# Which q⁴ term should I keep in the plasmon dispersion?

If you have room for only one, let the density decide. In atomic units, your two candidates for the electron gas in the random-phase approximation (RPA) are

$$\omega^2=\omega_p^2+\tfrac35 v_F^2q^2+\begin{cases}\tfrac14 q^4 & \text{recoil}\\[2pt] \tfrac{12}{175}\,\dfrac{v_F^4}{\omega_p^2}\,q^4 & \text{velocity}\end{cases}$$

where $\omega_p$ is the plasma frequency, $v_F$ the Fermi velocity and $q$ the wave vector. The figure shows how much of the full RPA shift each one misses, so lower is better.

Find where black and dashed red cross in the upper pair, then drop straight down to the lower pair.

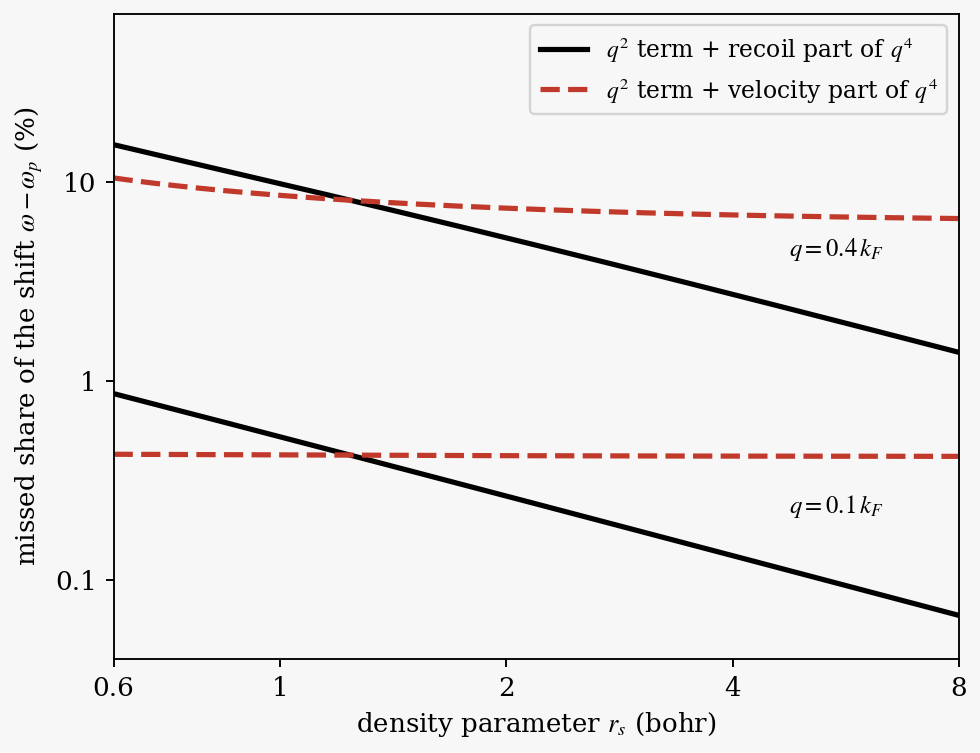

You land on the other crossing. Both candidate terms grow as $q^4$, so their ratio doesn't depend on $q$. Read $r_s$ there: that's your switching point.

- **Denser gas (left of it):** keep the velocity part.
- **Thinner gas (right of it):** keep the recoil part. Its advantage grows with $r_s$, because the velocity term it omits fades relative to the $q^2$ term.
- **Near the crossing, with a tight tolerance:** keep both. Choosing between them gains you almost nothing there.

The wave vector tells you whether the winner is good enough. Say you accept a 5% miss at $q=0.4\,k_F$, with $k_F$ the Fermi wave vector. Draw a horizontal line at 5%, about 0.7 of the way from 1 to 10 on this log scale. The upper black curve passes below it slightly beyond $r_s=2$; the upper red one never does in the plotted range.

You can check the red level by hand. Leaving out recoil costs roughly

$$\frac{q^4/4}{\tfrac35k_F^2q^2}=\frac5{12}\left(\frac q{k_F}\right)^2,$$

using $v_F=k_F$ in these units. The density has dropped out, hence the nearly flat lower red line. At $0.4\,k_F$ this gives 6.7%; the upper red curve's rise towards the left shows higher orders coming in.

For a real metal, don't use these percentages as error bars: exchange and correlation can already change the $q^2$ term.